\section*{Unequal dislocation signs and the $1/(Kh)$ law}

A $\beta$-Ga$_2$O$_3$ film on c-plane sapphire starts with a density $\rho_0$ of threading dislocations, which meet and annihilate in pairs as the film thickens. If the loss per unit thickness is $K\rho^2$, the density at thickness $h$ is
\begin{equation}
\bar\rho(h)=\frac{\rho_0}{1+K\rho_0 h}.
\label{eq:balanced}
\end{equation}
For $K\rho_0h\gg1$ this tends to $1/(Kh)$, and $\rho_0$ drops out. Behind the loss term $K\rho^2$ stands an assumption about signs: dislocations with Burgers vector $+\mathbf b$ and $-\mathbf b$ are equally numerous. This page shows where that assumption enters, derives the first correction without it, and evaluates the correction for a model film.

\subsection*{Conventions and premises}

\begin{itemize}
\item $h$ is measured upward from the plane in the film where $\rho_0$ is counted. Densities are lines per unit area of a plane parallel to the surface, so $K$ is a length.
\item Every threading line is given the upward direction. This fixes the sign of its Burgers vector.
\item The Burgers vectors are $+\mathbf b$ and $-\mathbf b$, with densities $\rho_+$ and $\rho_-$.
\item We consider a patch of film with uniform densities. No dislocations are created in it, and there is no net sideways transfer of either sign through its edges.
\item The reaction coefficient does not depend on $h$, and the densities follow deterministic rate equations.
\end{itemize}

\subsection*{Where the assumption enters}

Burgers vector is conserved where dislocation lines meet. Two upward lines can therefore end in each other if their Burgers vectors sum to zero. A $+\mathbf b$ line and a $-\mathbf b$ line satisfy this condition; two lines of the same sign sum to $\pm2\mathbf b$ and do not.

Let $k\rho_+\rho_-$ be the number of annihilation events per unit area and unit thickness. Each event removes one line of each sign:
\begin{equation}
\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-k\rho_+\rho_- .
\label{eq:two}
\end{equation}
Now form the total $\rho=\rho_++\rho_-$ and the imbalance $\delta=\rho_+-\rho_-$. Subtracting the two rates gives $d\delta/dh=0$: annihilation leaves the imbalance unchanged. Adding them, and using $4\rho_+\rho_-=\rho^2-\delta^2$, gives
\begin{equation}
\frac{d\rho}{dh}=-K\left(\rho^2-\delta^2\right),\qquad K=\frac{k}{2}.
\label{eq:rate}
\end{equation}

The assumption enters when $\rho_+\rho_-$ is replaced by $\rho^2/4$, which sets $\delta=0$. Since $\delta$ is conserved, equal populations at $h=0$ stay equal, and \eqref{eq:balanced} follows. Unequal populations stay unequal by the same absolute amount while the total falls. The ratio $\delta/\rho$ then grows with thickness, so a small initial imbalance gains weight.

Equation \eqref{eq:rate} contains $\delta^2$, so the sign of the excess does not matter. Below we take $0<\delta<\rho_0$.

\subsection*{The first correction}

Write $\rho=\bar\rho+\rho_1$, where $\rho_1$ is of order $\delta^2$. Inserting this in \eqref{eq:rate} and dropping $\rho_1^2$, which is of order $\delta^4$, leaves
\begin{equation}
\frac{d\rho_1}{dh}+2K\bar\rho\,\rho_1=K\delta^2,\qquad \rho_1(0)=0.
\label{eq:linear}
\end{equation}
With $u=K\rho_0h$, the balanced density is $\bar\rho=\rho_0/(1+u)$, and $(1+u)^2$ is an integrating factor:
\begin{equation}
\frac{d}{dh}\left[(1+u)^2\rho_1\right]=K\delta^2(1+u)^2 .
\end{equation}
Since $du=K\rho_0\,dh$, integration from $h=0$ gives
\begin{equation}
\rho_1=\frac{\delta^2}{3\rho_0}\,\frac{(1+u)^3-1}{(1+u)^2}.
\label{eq:first}
\end{equation}
Division by $\bar\rho$ gives the relative correction, with $\varepsilon=\delta/\rho_0$:
\begin{equation}
\frac{\rho_1}{\bar\rho}=\frac{\varepsilon^2}{3}\,\frac{(1+u)^3-1}{1+u}.
\label{eq:relative}
\end{equation}

For $u\ll1$ this becomes $\varepsilon^2u$. For $u\gg1$ it becomes
\begin{equation}
\frac{\rho_1}{\bar\rho}\simeq\frac{(K\delta h)^2}{3}.
\label{eq:late}
\end{equation}
In a thick film the size of the correction is thus set by $K\delta h$. A small $\varepsilon$ does not suffice to make it small, because $K\delta h=\varepsilon u$ and $u$ grows with thickness.

The first correction is also an upper bound on the full one. Let $y=\rho-\bar\rho$. Equation \eqref{eq:rate} gives
\begin{equation}
\frac{dy}{dh}=K\left(\delta^2-2\bar\rho\,y-y^2\right),\qquad y(0)=0.
\end{equation}
At $y=0$ the slope is $K\delta^2>0$, so $y$ cannot become negative. Subtracting this equation from \eqref{eq:linear} gives
\begin{equation}
\frac{d}{dh}\left[(1+u)^2(\rho_1-y)\right]=K(1+u)^2y^2\ge0 ,
\end{equation}
and the bracket starts from zero. Hence $0\le\rho-\bar\rho\le\rho_1$: the balanced law underestimates the density, by at most $\rho_1$.

This bound yields a thickness test. The right side of \eqref{eq:relative} is smaller than $\varepsilon^2(1+u)^2/3$. If an error up to a fraction $\tau$ of $\bar\rho$ is tolerated, with $3\tau>\varepsilon^2$, it is sufficient that
\begin{equation}
h\le h_\tau=\frac{1}{K\rho_0}\left(\frac{\sqrt{3\tau}}{\varepsilon}-1\right).
\label{eq:htau}
\end{equation}

\subsection*{What a thick film remembers}

Equation \eqref{eq:rate} separates and integrates to
\begin{equation}
\rho(h)=\delta\,\frac{\rho_0+\delta\tanh(K\delta h)}{\delta+\rho_0\tanh(K\delta h)} .
\label{eq:full}
\end{equation}
At $h=0$ it returns $\rho_0$, and for $\delta\to0$ it returns \eqref{eq:balanced}. For $h\to\infty$ the density tends to $\delta$, not to zero.

The minority population shows why. From $\rho_-=(\rho-\delta)/2$ one finds
\begin{equation}
\rho_-(h)=\frac{\delta}{\dfrac{\rho_0+\delta}{\rho_0-\delta}\,e^{2K\delta h}-1}.
\end{equation}
Once $2K\delta h\gg1$, the minority falls exponentially. The remaining majority lines then have no partners.

The claim that thick films forget their initial density now splits in two. For $\rho_0\to\infty$ at fixed $\delta$ and $h$, \eqref{eq:full} becomes $\rho=\delta\coth(K\delta h)$. The initial total is forgotten; the initial imbalance is not.

\subsection*{Size in a model film on sapphire}

Take a model $\beta$-Ga$_2$O$_3$ film with assumed initial density $\rho_0=$ 10¹⁰ cm$^{-2}$, assumed coefficient $K=$ 100 nm and assumed imbalance $\varepsilon=$ 1\,\%. At $h=0$, 50.5\,\% of the lines then have the majority sign, and $\delta=$ 1.00 × 10⁸ cm$^{-2}$. The table compares the first correction \eqref{eq:relative} with the full excess $\rho/\bar\rho-1$ from \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ ($\mu$m) & $K\delta h$ & $\bar\rho$ (cm$^{-2}$) & first correction (\%) & full excess (\%)\\
\hline
1 & 0.100 & 9.09 × 10⁸ & 0.403 & 0.403\\
5 & 0.500 & 1.96 × 10⁸ & 8.67 & 8.52\\
10 & 1 & 9.90 × 10⁷ & 34.0 & 31.9\\
20 & 2 & 4.98 × 10⁷ & 135 & 108\\
\hline
\end{tabular}
\end{center}

At 5 $\mu$m the first correction raises the predicted density from 1.96 × 10⁸ to 2.13 × 10⁸ cm$^{-2}$; the full solution gives 2.13 × 10⁸ cm$^{-2}$. At 20 $\mu$m the first correction is larger than the balanced density itself, and \eqref{eq:full} is the formula to use. For a tolerated error of 10\,\%, \eqref{eq:htau} gives $h_\tau=$ 5.38 $\mu$m.

The thickness $h$ is varied in the figure, which shows the balanced density, its first correction and the full solution for fixed $\rho_0=$ 10¹⁰ cm$^{-2}$, $K=$ 100 nm and $\varepsilon=$ 1\,\%. The three curves start together; in thicker films the balanced law keeps falling, while the full solution levels off at $\delta$. The first correction follows the full solution into the bend, then passes through a minimum and rises away from it.

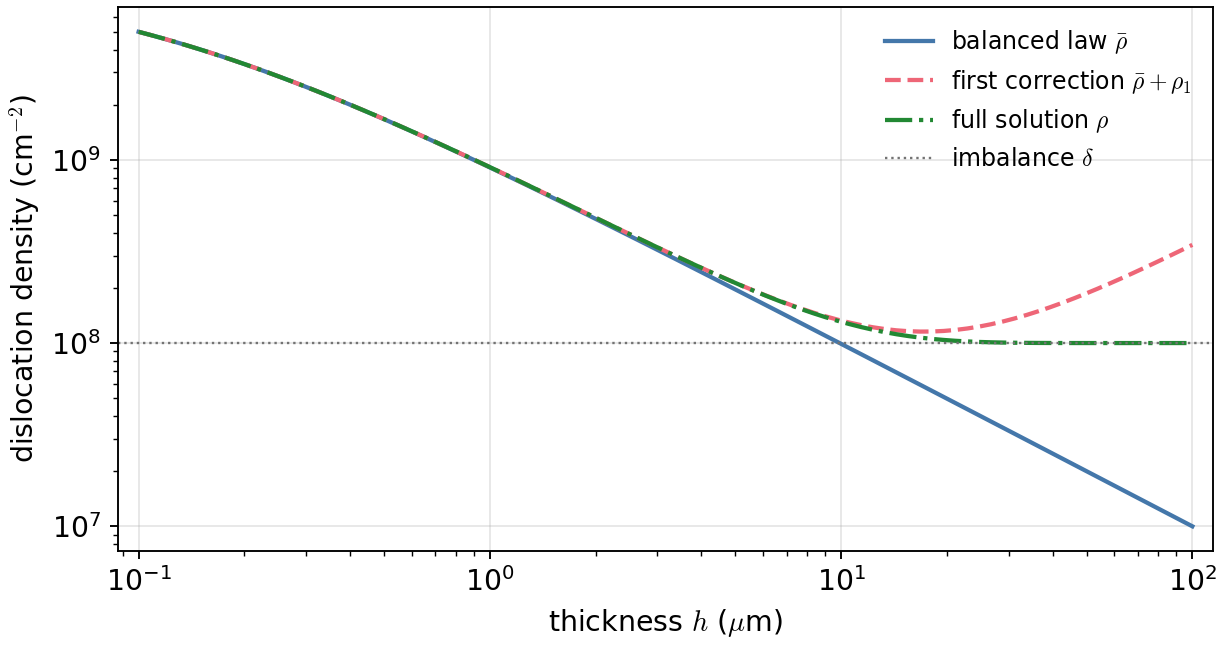

\subsection*{Which imbalance to insert}

The imbalance belongs to a patch, so its lateral scale matters. For edge dislocations with $\mathbf b$ in the film plane and lines along the film normal, lattice rotation provides a measure of $\delta$. Assume that the lattice carries no elastic strain and that its small rotation about the normal is $\omega=\kappa x$, with $x$ along $\mathbf b$. The displacement increments are $du_x=-\omega\,dy$ and $du_y=\omega\,dx$. Around a rectangle of width $w$ along $x$ and length $l$ along $y$, taken counterclockwise,
\begin{equation}
\oint du_x=-\kappa wl,\qquad \oint du_y=0 .
\end{equation}
The magnitude of this closure failure equals the enclosed net Burgers vector, $b\,|\delta|\,wl$. Therefore
\begin{equation}
|\kappa|=b\,|\delta| .
\label{eq:twist}
\end{equation}

With an assumed Burgers length of 0.3 nm and an assumed patch width of 10 $\mu$m, the imbalance used in the table rotates the lattice by 3 mrad across the patch.

For comparison, let the same sign be in excess over a whole wafer of diameter 5 cm, with a given twist of 0.002 rad between opposite edges along $\mathbf b$. Equation \eqref{eq:twist} then gives a uniform imbalance of 1.33 × 10⁴ cm$^{-2}$. At 5 $\mu$m the first correction is 1.5 × 10⁻⁷\,\%. In this model, a wafer-wide imbalance of that size leaves the balanced law intact to that accuracy.

A small wafer average does not rule out a large local effect. Suppose half of the patches have imbalance $+\delta$ and half have $-\delta$, with equal $\rho_0$ and $K$. The average imbalance is zero, yet each patch has the same density \eqref{eq:full}, because \eqref{eq:rate} depends on $\delta^2$. For a distribution of imbalances, averaging \eqref{eq:first} gives
\begin{equation}
\langle\rho_1\rangle=\frac{\langle\delta^2\rangle}{3\rho_0}\,\frac{(1+u)^3-1}{(1+u)^2}.
\end{equation}
The quantity to insert is therefore the mean square of the local imbalance, taken over patches that meet the no-transfer premise. The square of the wafer average would miss the contribution of patches with opposite signs.